\section*{How do I get the residual spectral densities of an effective-mode chain, and do they have a limit?}

\textbf{Question.} I am setting up a linear vibronic coupling model for a polymer semiconductor of the polythiophene kind, with a phonon spectral density that has two bands. I want to replace the phonons by a chain of effective modes, keep the first few, and treat the rest as a bath acting on the last mode kept. How do I obtain the spectral density of that remaining bath from the original one? Does it settle down as the chain grows, and does it matter whether my two bands overlap or are separated by a gap?

\bigskip

\textbf{Answer.} Each residual density follows from the previous one by one step of a continued fraction. If the original density fills the whole interval from zero to a cutoff, the sequence tends to the Rubin density, which is fixed by that cutoff. If there is a gap between the bands, it does not. The seven problems below derive these statements and apply them to a two-band model.

Take harmonic phonons with mass-weighted coordinates $x_k$ and momenta $p_k$, coupled linearly to one dimensionless electronic operator $\hat s$ in a diabatic basis:
\begin{equation}
H=H_{\rm el}+\hat s\sum_k c_kx_k+\frac12\sum_k\left(p_k^2+\omega_k^2x_k^2\right).
\end{equation}
The electronic part $H_{\rm el}$ does not depend on the $x_k$, the $c_k$ are real, and the angular frequencies satisfy $0<\omega_k\le\omega_R$. The spectral density is defined for $\omega>0$ by
\begin{equation}\label{eq:J}
J_0(\omega)=\frac{\pi}{2}\sum_k\frac{c_k^2}{\omega_k}\,\delta(\omega-\omega_k).
\end{equation}
In the continuum limit it becomes a function of $\omega$, and the chain is infinite.

\subsection*{Problem 1. Building the chain}

Find an orthogonal transformation that turns the phonons into a chain with nearest-neighbour couplings. Express its parameters as integrals over spectral densities.

\textbf{Solution.} Describe the bath by its force-constant matrix $K_0=\mathrm{diag}(\omega_k^2)$ and its coupling vector $\mathbf d_0=(c_k)$, of length $D_0$. The electronic system couples to the single coordinate $X_1=\sum_kc_kx_k/D_0$. Complete the unit vector $\mathbf d_0/D_0$ to an orthonormal basis. The kinetic energy keeps its form, and the force-constant matrix splits into blocks. With $n=0$,
\begin{equation}\label{eq:block}
K_n=\begin{pmatrix}\Omega_{n+1}^2&\mathbf d_{n+1}^{T}\\ \mathbf d_{n+1}&K_{n+1}\end{pmatrix},\qquad
\Omega_{n+1}^2=\frac{\mathbf d_n^TK_n\mathbf d_n}{D_n^2}.
\end{equation}
The mode $X_1$ now couples through the vector $\mathbf d_1$ to a residual bath with matrix $K_1$. This is the original situation with $X_1$ in the place of $\hat s$, so the step can be repeated for every $n$, with $D_n=|\mathbf d_n|$. Writing $\Pi_n$ for the momentum conjugate to $X_n$, we get
\begin{equation}\label{eq:chain}
H=H_{\rm el}+D_0\hat sX_1+\sum_{n\ge1}\left[\frac12\Pi_n^2+\frac12\Omega_n^2X_n^2+D_nX_nX_{n+1}\right].
\end{equation}
For $n\ge1$ the coupling $D_n$ has the dimension of a squared frequency.

Define the residual density $J_n$, the one felt by $X_n$, as in \eqref{eq:J}, using the eigenvalues of $K_n$ as squared frequencies and the components of $\mathbf d_n$ along its eigenvectors as couplings. For a function $\varphi$ of the matrix, this definition means
\begin{equation}\label{eq:master}
\mathbf d_n^T\varphi(K_n)\,\mathbf d_n=\frac2\pi\int_0^\infty J_n(\omega)\,\omega\,\varphi(\omega^2)\,d\omega .
\end{equation}
The choices $\varphi=1$ and $\varphi=\omega^2$ give
\begin{equation}\label{eq:mom}
D_n^2=\frac2\pi\int_0^\infty J_n\,\omega\,d\omega,\qquad
\Omega_{n+1}^2=\frac{2}{\pi D_n^2}\int_0^\infty J_n\,\omega^3\,d\omega .
\end{equation}
Every Rayleigh quotient of $K_{n+1}$ is also one of $K_n$. The spectrum of each $K_n$ therefore stays in $[0,\omega_R^2]$, and each $J_n$ vanishes above $\omega_R$.

\subsection*{Problem 2. The response function of a bath}

For $\mathrm{Im}\,z>0$ define
\begin{equation}\label{eq:W}
W_n(z)=\mathbf d_n^T(K_n-z^2)^{-1}\mathbf d_n=\frac2\pi\int_0^\infty\frac{J_n(\omega')\,\omega'}{\omega'^2-z^2}\,d\omega' .
\end{equation}
Find its imaginary part on the real axis, its behaviour at large $z$, and the meaning of $W_0(0)$.

\textbf{Solution.} For $z=\omega+i0$ with $\omega>0$, the Sokhotski--Plemelj formula gives the imaginary part of $1/(\omega'^2-z^2)$ as $\pi\delta(\omega'-\omega)/(2\omega)$. Hence
\begin{equation}\label{eq:im}
\mathrm{Im}\,W_n(\omega+i0)=J_n(\omega).
\end{equation}
Expanding the denominator for $|z|>\omega_R$ and using \eqref{eq:mom},
\begin{equation}\label{eq:large}
W_n(z)=-\frac{D_n^2}{z^2}\left(1+\frac{\Omega_{n+1}^2}{z^2}+\dots\right).
\end{equation}
For real $z^2$ outside the spectrum, $W_n$ is real and increases with $z^2$, because its derivative is $\mathbf d_n^T(K_n-z^2)^{-2}\mathbf d_n>0$.

Let $\hat s$ be the projector on one diabatic state. In that state the potential has its minimum at $x_k=-c_k/\omega_k^2$, where it is lowered by the reorganisation energy
\begin{equation}\label{eq:lambda}
\lambda=\sum_k\frac{c_k^2}{2\omega_k^2}=\frac12W_0(0)=\frac1\pi\int_0^\infty\frac{J_0}{\omega}\,d\omega ,
\end{equation}
provided the integral converges.

\subsection*{Problem 3. The recursion}

Relate $W_n$ to $W_{n+1}$, and obtain $J_{n+1}$ from $J_n$ without diagonalising a matrix.

\textbf{Solution.} In the basis of \eqref{eq:block} the vector $\mathbf d_n$ is $D_n$ times the first unit vector. So $W_n=D_n^2\alpha$, where $\alpha$ is the first diagonal element of $(K_n-z^2)^{-1}$. The first column $(\alpha,\mathbf y)$ of this inverse satisfies
\begin{equation}
(\Omega_{n+1}^2-z^2)\,\alpha+\mathbf d_{n+1}^T\mathbf y=1,\qquad
\mathbf d_{n+1}\,\alpha+(K_{n+1}-z^2)\,\mathbf y=0 .
\end{equation}
The second equation gives $\mathbf y=-\alpha(K_{n+1}-z^2)^{-1}\mathbf d_{n+1}$, so that $\mathbf d_{n+1}^T\mathbf y=-\alpha W_{n+1}$. The first then yields
\begin{equation}\label{eq:rec}
W_n(z)=\frac{D_n^2}{\Omega_{n+1}^2-z^2-W_{n+1}(z)} .
\end{equation}
Solve this for the residual bath: $W_{n+1}=\Omega_{n+1}^2-z^2-D_n^2/W_n$. On the real axis the first two terms are real, and $\mathrm{Im}(-1/W_n)=\mathrm{Im}\,W_n/|W_n|^2$. With \eqref{eq:im},
\begin{equation}\label{eq:Jrec}
J_{n+1}(\omega)=\frac{D_n^2\,J_n(\omega)}{|W_n(\omega+i0)|^2}
\end{equation}
wherever the boundary value of $W_n$ is finite and nonzero. Since $J_n$ determines $D_n$ by \eqref{eq:mom} and $W_n$ by \eqref{eq:W}, the recursion is closed.

If $W_n$ has a zero inside an interval where $J_n$ vanishes, $W_{n+1}$ has a pole there. That pole is a discrete mode of the residual bath, and its delta function must be added to \eqref{eq:Jrec} before the integrals \eqref{eq:mom} are taken.

Multiplying $J_0$ by a constant multiplies $D_0^2$ and $W_0$ by the same constant and leaves $\Omega_1$ and $J_1$ unchanged. The overall vibronic coupling strength thus enters the chain through $D_0$ alone.

\subsection*{Problem 4. The fixed point}

Find the density that the recursion reproduces, first for any band and then for a gapless band $0<\omega<\omega_R$.

\textbf{Solution.} Put $W_n=W_{n+1}=W$, $D_n=D$ and $\Omega_{n+1}=\Omega$ in \eqref{eq:rec}, and write $W=D\zeta$. The result is a quadratic equation for $\zeta$:
\begin{equation}\label{eq:zeta}
\Omega^2-z^2=D\left(\zeta+\frac1\zeta\right).
\end{equation}
Its two roots have product 1. By \eqref{eq:large}, $W$ vanishes at large $z$, which selects the root inside the unit circle.

At a real frequency with $|\Omega^2-\omega^2|>2D$ the roots are real and finite, so $J=0$. For $|\Omega^2-\omega^2|<2D$ they lie on the unit circle, $\zeta=e^{i\theta}$, with $\Omega^2-\omega^2=2D\cos\theta$. The condition $J\ge0$ fixes $0<\theta<\pi$. Then
\begin{equation}
J=D\sin\theta=\frac12\sqrt{(\omega^2-\omega_-^2)(\omega_+^2-\omega^2)},\qquad
\omega_\pm^2=\Omega^2\pm2D .
\end{equation}
A gapless band has $\omega_-=0$ and $\omega_+=\omega_R$. Marking this solution by the index $R$,
\begin{equation}\label{eq:rubin}
\Omega_R^2=\frac{\omega_R^2}{2},\qquad D_R=\frac{\omega_R^2}{4},\qquad
J_R(\omega)=\frac{\omega}{2}\sqrt{\omega_R^2-\omega^2}.
\end{equation}
This is the Rubin density. On the band, $\omega=\omega_R\sin(\theta/2)$ and $W_R=D_Re^{i\theta}$, so $W_R$ runs from $D_R$ at the lower edge to $-D_R$ at the upper edge. Because $|W_R|=D_R$ there, \eqref{eq:Jrec} returns $J_R$. The integrals \eqref{eq:mom} give $D_R^2=\omega_R^4/16$ and $\Omega_R^2=\omega_R^2/2$, as required. At low frequency the density is Ohmic, with $J_R/\omega\to\omega_R/2$.

Since $\Omega_R^2=2D_R$, reversing the sign of every second coordinate turns the potential energy of this chain into
\begin{equation}
\frac{D_R}{2}\Big[X_1^2+\sum_{n\ge1}(X_{n+1}-X_n)^2\Big].
\end{equation}
The fixed point is therefore a half-infinite row of equal masses joined by equal springs, the Rubin chain.

\subsection*{Problem 5. When the fixed point is approached}

Show that $J_n$ tends to $J_R$ if $J_0$ is positive almost everywhere on $(0,\omega_R)$. Show that it does not if $J_0$ consists of two bands separated by a gap.

\textbf{Solution.} Let $\mathbf e_n$ be the unit vector of the coordinate $X_n$, and set $\mathbf e_0=0$. The chain form \eqref{eq:chain} states that
\begin{equation}
K_0\mathbf e_n=D_{n-1}\mathbf e_{n-1}+\Omega_n^2\mathbf e_n+D_n\mathbf e_{n+1}.
\end{equation}
By induction, $\mathbf e_{n+1}=q_n(K_0)\,\mathbf e_1$ with a polynomial $q_n$ of degree $n$. By \eqref{eq:master}, the orthonormality of the $\mathbf e_n$ makes the $q_n(\omega^2)$ orthonormal with respect to the measure $2J_0\,\omega\,d\omega/(\pi D_0^2)$. The numbers $\Omega_n^2$ and $D_n$ are the coefficients of their three-term recurrence.

Rakhmanov's theorem applies to a measure that is supported on a bounded interval and has a positive density almost everywhere on it. It states that the diagonal recurrence coefficients tend to the midpoint of the interval and the off-diagonal ones to a quarter of its length. In the variable $\omega^2$ our interval is $[0,\omega_R^2]$, so
\begin{equation}
\Omega_n^2\to\frac{\omega_R^2}{2},\qquad D_n\to\frac{\omega_R^2}{4}.
\end{equation}
Each moment $\mathbf d_n^TK_n^m\mathbf d_n$ is a polynomial in $D_n$ and finitely many of the chain coefficients that follow it. It therefore tends to the corresponding moment of the Rubin chain. By the Weierstrass approximation theorem,
\begin{equation}
\int_0^{\omega_R}J_n\,\omega\,\varphi(\omega^2)\,d\omega\to\int_0^{\omega_R}J_R\,\omega\,\varphi(\omega^2)\,d\omega
\end{equation}
for every continuous $\varphi$. This weak convergence is the meaning of the Rubin limit here.

For the second part, suppose that $\Omega_n^2$ and $D_n$ have limits $\Omega^2$ and $D$. The tridiagonal matrix of the chain then differs by a compact operator from one with constant entries. By Weyl's theorem its essential spectrum is the single interval $[\Omega^2-2D,\Omega^2+2D]$. But the chain matrix represents $K_0$, whose essential spectrum consists of two separate intervals when there is a gap. So the two sequences cannot both converge. Weak convergence of $J_n$ to $J_R$ would make them converge, by \eqref{eq:mom}, and is therefore excluded.

\subsection*{Problem 6. Two overlapping bands}

Take as a model two broadened bands $j=A,B$, with bare frequencies $\omega_j$, strengths $C_j$ and broadening parameters $0<g_j<1$:
\begin{equation}\label{eq:model}
W_0(z)=\sum_{j=A,B}\frac{C_j^2}{\omega_j^2-z^2-g_jW_R(z)},\qquad
g_jD_R<\omega_j^2<\omega_R^2-g_jD_R .
\end{equation}
Show that this density is gapless, and reduce the recursion to arithmetic.

\textbf{Solution.} By \eqref{eq:rec}, each term describes one oscillator attached to a Rubin chain with coupling $\sqrt{g_j}\,D_R$. For real $z^2$ outside the band, each denominator decreases with $z^2$. The inequalities make it positive at $z^2=0$ and negative at $z^2=\omega_R^2$, so there are no poles outside the band.

Use $\zeta=W_R/D_R$ as the variable. By \eqref{eq:zeta} the denominators are $D_RQ_j/\zeta$, with
\begin{equation}
Q_j=1+\delta_j\zeta+(1-g_j)\zeta^2,\qquad \delta_j=\frac{\omega_j^2-\Omega_R^2}{D_R}.
\end{equation}
At large $z$ we have $\zeta\simeq-D_R/z^2$, and \eqref{eq:large} gives $D_0^2=C_A^2+C_B^2$. Define the weights $f_j=C_j^2/D_0^2$. On the band $\mathrm{Im}(\zeta/Q_j)=g_j\sin\theta/|Q_j|^2$, so
\begin{equation}\label{eq:J0}
J_0=\frac{D_0^2}{D_R}\,\frac{N\sin\theta}{|Q_AQ_B|^2},\qquad
N=f_Ag_A|Q_B|^2+f_Bg_B|Q_A|^2 .
\end{equation}
This is positive throughout $(0,\omega_R)$, and the Rubin limit applies. No discrete modes arise along the chain: each $W_n$ has a positive imaginary part inside the band, and at the edges and beyond, the integrand in \eqref{eq:W} has a single sign.

For $n=0$ the model has the form
\begin{equation}\label{eq:ansatz}
W_n=\frac{D_n^2}{D_R}\,\frac{\zeta P_{n+1}(\zeta)}{P_n(\zeta)},\qquad P_n(0)=1,
\end{equation}
with $P_0=Q_AQ_B$ and $P_1=f_AQ_B+f_BQ_A$. For $n\ge1$ write $\Omega_n^2=\Omega_R^2+a_nD_R$ and $D_n^2=b_nD_R^2$. Inserting \eqref{eq:ansatz} into \eqref{eq:rec} gives
\begin{equation}
b_n\zeta^2P_{n+1}=(1+a_n\zeta+\zeta^2)P_n-P_{n-1}.
\end{equation}
The right side has degree at most four, and \eqref{eq:large} requires it to begin with $b_n\zeta^2$. By induction, every $P_n$ with $n\ge1$ is at most quadratic. Write $P_n=1+u_n\zeta+v_n\zeta^2+t_n\zeta^3+w_n\zeta^4$, where $t_n=w_n=0$ for $n\ge1$. Comparing the powers $\zeta$ to $\zeta^4$ gives
\begin{equation}\label{eq:scalar}
\begin{aligned}
a_n&=u_{n-1}-u_n, & b_n&=1+a_nu_n+v_n-v_{n-1},\\
u_{n+1}&=\frac{u_n+a_nv_n-t_{n-1}}{b_n}, & v_{n+1}&=\frac{v_n-w_{n-1}}{b_n}.
\end{aligned}
\end{equation}
The first step can be written out:
\begin{equation}\label{eq:first}
\Omega_1^2=f_A\omega_A^2+f_B\omega_B^2,\qquad
D_1^2=f_Af_B(\omega_A^2-\omega_B^2)^2+(f_Ag_A+f_Bg_B)D_R^2 .
\end{equation}
Thus $D_1^2$ has one contribution from the separation of the bands and one from their broadening.

Finally, $|\zeta|=1$ on the band, so \eqref{eq:Jrec} becomes $J_{n+1}|P_{n+1}|^2=(D_R^2/D_n^2)\,J_n|P_n|^2$. Starting from \eqref{eq:J0},
\begin{equation}\label{eq:Jn}
\frac{J_n}{J_R}=\frac{N}{b_1\cdots b_{n-1}\,|P_n|^2},\qquad n\ge1,
\end{equation}
where the empty product is 1 and $|P_n|^2=[u_n+(1+v_n)\cos\theta]^2+(1-v_n)^2\sin^2\theta$.

\subsection*{Problem 7. A polythiophene-type model}

Represent the two-band phonon density of the polymer by \eqref{eq:model}, with $\hat s$ the projector on an excited diabatic state. All of the following parameters are assumed, so the results are those of the model and not measured properties of polythiophene. The cutoff is $\hbar\omega_R=240$ meV. The lower band has $\hbar\omega_A=90$ meV, $g_A=0.2$ and reorganisation energy $\lambda_A=50$ meV. The upper band has $\hbar\omega_B=180$ meV, $g_B=0.1$ and $\lambda_B=100$ meV.

Compute eight chain modes and the distance of each residual density from $J_R$. Then compare two ways of ending the chain: attaching a Rubin bath to the eighth mode, and attaching nothing.

\textbf{Solution.} The parameters satisfy the inequalities in \eqref{eq:model}. Applying \eqref{eq:lambda} to each band, with $W_R(0)=D_R$, fixes the strengths:
\begin{equation}
C_j^2=2\lambda_j\left(\omega_j^2-g_jD_R\right).
\end{equation}
The weights are $f_A=0.0777$ and $f_B=0.9223$. The density \eqref{eq:J0} has maxima at $\hbar\omega=75$ meV and $181$ meV. Between them, at $121$ meV, it falls to $0.15$ times the height of the low-frequency maximum, so the bands are distinct but there is no gap.

Equation \eqref{eq:first} gives $\hbar\Omega_1=174.7$ meV. The vibronic coupling to this mode, measured as $D_0$ times its zero-point spread $\sqrt{\hbar/(2\Omega_1)}$, is $139$ meV.

The starting polynomials have the coefficients $u_0=-1.1875$, $v_0=1.3406$, $t_0=-1.0938$, $w_0=0.7200$, $u_1=-1.3063$ and $v_1=0.8078$. As the distance from the Rubin density take the root-mean-square relative deviation with the normalised weight $2J_R\,\omega\,d\omega/(\pi D_R^2)$. Since $\omega\,d\omega=D_R\sin\theta\,d\theta$, its square is
\begin{equation}
\varepsilon_n^2=\frac2\pi\int_0^\pi\left(\frac{J_n}{J_R}-1\right)^2\sin^2\theta\,d\theta .
\end{equation}
Iterating \eqref{eq:scalar} and using \eqref{eq:Jn} gives the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\hbar\Omega_n$ (meV) & $D_n/D_R$ & $\varepsilon_n$\\
\hline
1 & 174.7 & 0.559 & 0.854\\
2 & 124.0 & 0.907 & 0.389\\
3 & 185.9 & 0.867 & 0.265\\
4 & 172.8 & 1.025 & 0.104\\
5 & 166.6 & 1.017 & 0.042\\
6 & 169.9 & 0.991 & 0.023\\
7 & 170.2 & 0.999 & 0.006\\
8 & 169.6 & 1.002 & 0.004\\
Rubin & 169.7 & 1 & 0\\
\hline
\end{tabular}
\end{center}

The frequencies fall on both sides of their limit. At $n=8$ the frequency and the coupling are within one percent of the values \eqref{eq:rubin}, and $\varepsilon_8$ is below one percent.

The phonon energy $\hbar\omega$ runs across the band in the figure, which shows $J_n/D_R$ on a logarithmic scale for the assumed parameters, with cutoff $\hbar\omega_R=240$ meV and with $J_0$ scaled to $D_0=D_R$. The two maxima of $J_0$ give way to a single one in $J_1$, and the later densities close in on $J_R$. On this scale $J_8$ can hardly be told from the Rubin density.

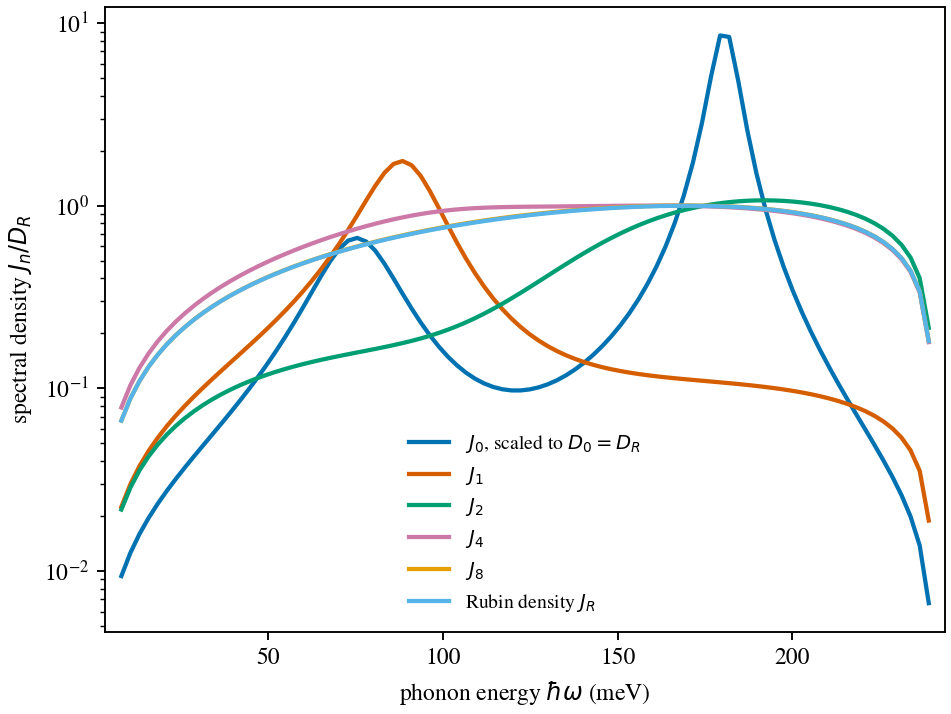

To compare the two endings, evaluate the continued fraction \eqref{eq:rec} at $z=0$, working from $W_8$ back to $W_0$, and take $\lambda=W_0(0)/2$. The full model has $\lambda_A+\lambda_B=150.0$ meV. Attaching nothing means $W_8=0$ and gives $145.8$ meV. Attaching the Rubin bath means $W_8(0)=D_R$ and gives $149.9$ meV, an error more than ten times smaller.

In this model the two-band structure is therefore carried by the first chain modes. The bath left acting on the eighth mode is, to within one percent in the mean defined above, $J_R=(\omega/2)\sqrt{\omega_R^2-\omega^2}$.